## Junction depth of a Gaussian implant

### Premises and conventions

Depth $x$ is measured from the flat surface into the solid, which fills $x\ge 0$. The implant is laterally uniform, so concentrations depend on $x$ alone. The following premises define the model.

1. The dose $Q$ is the number of incident ions per unit area. The final depths of these ions follow a normal distribution with mean $R_p>0$ (the projected range) and standard deviation $s>0$ (the straggle). The part of the distribution at $x<0$ represents ions that the solid does not retain.
2. Each retained ion acts as one donor. The donor concentration at $x\ge 0$ is therefore the implanted concentration $N(x)$.
3. The solid contains a uniform acceptor concentration $N_B>0$ and no other dopants.
4. $R_p$, $s$ and $N_B$ do not depend on $Q$.

The junction is the metallurgical one: a depth at which the net doping $N(x)-N_B$ changes sign. The same derivation holds for an acceptor implant into a donor background, with the two dopant types exchanged.

### Peak concentration

By premise 1 the profile has the form

$$N(x)=N_p\,\exp\!\left[-\frac{(x-R_p)^2}{2s^2}\right],\qquad \int_{-\infty}^{\infty}N(x)\,dx=Q .$$

The second condition fixes $N_p$. With $t=(x-R_p)/s$ it becomes $N_p\,s\,I=Q$, where $I=\int_{-\infty}^{\infty}e^{-t^2/2}\,dt$. Writing $I^2$ as an integral over the plane and using polar coordinates gives

$$I^2=\int_0^{2\pi}d\varphi\int_0^\infty e^{-\rho^2/2}\rho\,d\rho=2\pi .$$

Since $I>0$, it follows that $I=\sqrt{2\pi}$ and

$$N_p=\frac{Q}{s\sqrt{2\pi}} .$$

The retained dose is the integral over the solid:

$$Q_{\rm ret}=\int_0^\infty N(x)\,dx=FQ,\qquad F=\frac12\left[1+\operatorname{erf}\!\left(\frac{R_p}{s\sqrt2}\right)\right].$$

If $Q_{\rm ret}$ is the specified quantity, then $Q=Q_{\rm ret}/F$ is to be inserted in the formula for $N_p$.

### Junction condition

Setting $N(x)=N_B$ and taking the logarithm gives

$$(x-R_p)^2=2s^2\ln\frac{N_p}{N_B}.$$

Three cases follow.

- For $N_p<N_B$ the right-hand side is negative, and there is no junction.
- For $N_p=N_B$ the profile touches the background at $x=R_p$. The net doping is negative on both sides of this depth, so it does not change sign, and there is no junction.
- For $N_p>N_B$ there are two real solutions, $x_\pm=R_p\pm u$, with

$$u=s\sqrt{2\ln\frac{N_p}{N_B}}>0 .$$

In the third case, the derivative

$$\frac{dN}{dx}=-\frac{x-R_p}{s^2}\,N(x)$$

is negative at $x_+$. The net doping thus passes from donor excess to acceptor excess as $x$ increases through $x_+$. Since $R_p$ and $u$ are positive, $x_+$ lies inside the solid. It is the deep junction:

$$\boxed{x_j=R_p+s\sqrt{2\ln\frac{N_p}{N_B}},\qquad N_p=\frac{Q}{s\sqrt{2\pi}},\qquad N_p>N_B}$$

The other solution is $x_-=R_p-u=2R_p-x_j$. If $u<R_p$, it is positive and marks a second, shallow junction, above which the material is p-type. If $u>R_p$, it lies outside the solid, and the donor excess extends from the surface to $x_j$.

### Dose sensitivity

Let $\ln Q$ denote the logarithm of $Q$ divided by a fixed reference dose; the choice of reference does not affect derivatives. Squaring the definition of $u$ and inserting $N_p$ gives

$$u^2=2s^2\left[\ln Q-\ln\!\left(s\sqrt{2\pi}\,N_B\right)\right],$$

where the second logarithm uses the same reference dose. Differentiation at fixed $R_p$, $s$ and $N_B$ yields $2u\,du/d\ln Q=2s^2$. Because $x_j=R_p+u$ and $R_p$ is fixed,

$$\boxed{\frac{dx_j}{d\ln Q}=\frac{s^2}{u}=\frac{s^2}{x_j-R_p}}$$

The sensitivity is a length: the first-order junction shift per unit change in $\ln Q$. It is positive, so a larger dose deepens the junction. It decreases as $u$ grows, and it diverges as $N_p$ approaches $N_B$ from above, because $u$ then tends to zero.

The factor $F$ depends on $R_p/s$ and not on $Q$. Hence $d\ln Q_{\rm ret}=d\ln Q$ at fixed $R_p$ and $s$, and the sensitivity is the same for the incident and the retained dose.

### Finite dose change

Let the dose change from $Q$ to $rQ$, with $r>0$, and let $u'$ be the new distance from $R_p$ to the deep junction. The expression for $u^2$ gives

$$u'^2=u^2+2s^2\ln r .$$

A junction remains if the right-hand side is positive. Its shift is then

$$\Delta x_j=u'-u=\sqrt{u^2+2s^2\ln r}-u .$$

Multiplying and dividing by $u'+u$ gives the equivalent form

$$\Delta x_j=\frac{2s^2\ln r}{u'+u}.$$

For $r>1$ one has $u'>u$, so the shift is smaller than the first-order estimate $(s^2/u)\ln r$. For $r<1$ one has $u'<u$, so the magnitude of the shift is larger than that of the first-order estimate. As $r\to1$, $u'$ tends to $u$, and the ratio $\Delta x_j/\ln r$ returns the boxed sensitivity.

### Sensitivity to the other parameters

The background enters $u^2$ through $-2s^2\ln N_B$, so

$$\frac{\partial x_j}{\partial\ln N_B}=-\frac{s^2}{u}.$$

Equal relative changes of dose and background therefore leave $x_j$ unchanged.

The straggle acts in two ways: it widens the profile and, at fixed dose, lowers its peak. With $L=\ln(N_p/N_B)$, the relation $N_p\propto 1/s$ gives $\partial L/\partial s=-1/s$. Differentiating $u=s\sqrt{2L}$ then gives

$$\frac{\partial x_j}{\partial s}=\sqrt{2L}-\frac{1}{\sqrt{2L}}=\frac{u}{s}-\frac{s}{u}.$$

The first term comes from the width and the second from the peak. Their sum is positive for $u>s$, which is equivalent to $N_p/N_B>e^{1/2}$. Under this condition a small increase in straggle deepens the junction.

Since $\partial x_j/\partial R_p=1$, the complete first-order variation is

$$\delta x_j=\delta R_p+\left(\frac{u}{s}-\frac{s}{u}\right)\delta s+\frac{s^2}{u}\left(\delta\ln Q-\delta\ln N_B\right).$$

### Illustration: Si into p-type GaAs

Consider a model implant of Si at 100 keV into p-type GaAs. The dose is $Q=$ 10¹³ $\mathrm{cm^{-2}}$, and the uniform acceptor concentration is $N_B=$ 10¹⁶ $\mathrm{cm^{-3}}$. The ion energy enters through the range parameters, for which the model uses an assumed projected range $R_p=$ 85 nm and an assumed straggle $s=$ 45 nm. Each retained Si atom is assumed to act as one donor, as in premise 2.

The peak concentration is

$N_p=Q/(s\sqrt{2\pi})=$ 8.87 × 10¹⁷ $\mathrm{cm^{-3}}$.

It exceeds $N_B$, so the deep junction exists. The logarithm is $\ln(N_p/N_B)=$ 4.48, which gives

$u=$ 135 nm and $x_j=R_p+u=$ 220 nm.

The second solution, $x_-=$ −49.8 nm, is negative. The deep junction is therefore the single junction in the solid. The retained fraction of the incident dose is $F=$ 0.971.

The dose sensitivity is

$dx_j/d\ln Q=s^2/u=$ 15.0 nm.

For a relative dose increase of 0.05, the dose ratio is $r=$ 1.05. The first-order shift is $(s^2/u)\ln r=$ 0.7331 nm, while the finite-change formula gives $\Delta x_j=$ 0.7311 nm. The latter is smaller, as derived for $r>1$. These depths and shifts are results of the model with its assumed range parameters and donor activation.

The plot below shows the junction depth against the dose at fixed $R_p=$ 85 nm, $s=$ 45 nm and $N_B=$ 10¹⁶ $\mathrm{cm^{-3}}$, together with the first-order estimate taken from the dose of the illustration. The two touch at that dose, and the full result lies below the estimate on both sides. Its slope, the dose sensitivity, is steepest at the low-dose end and falls as the dose grows.

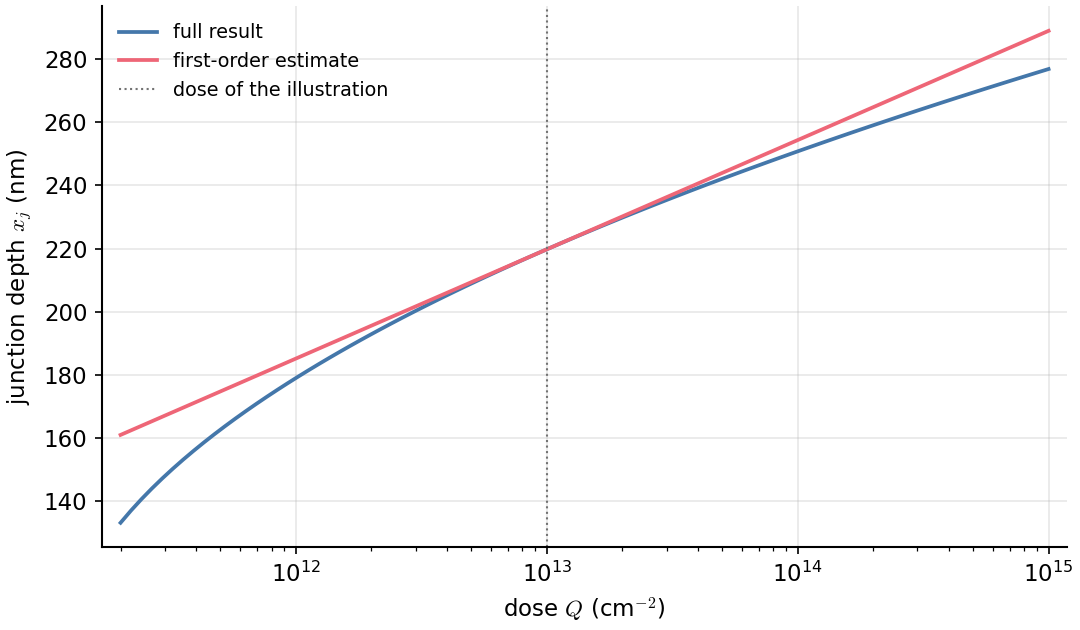

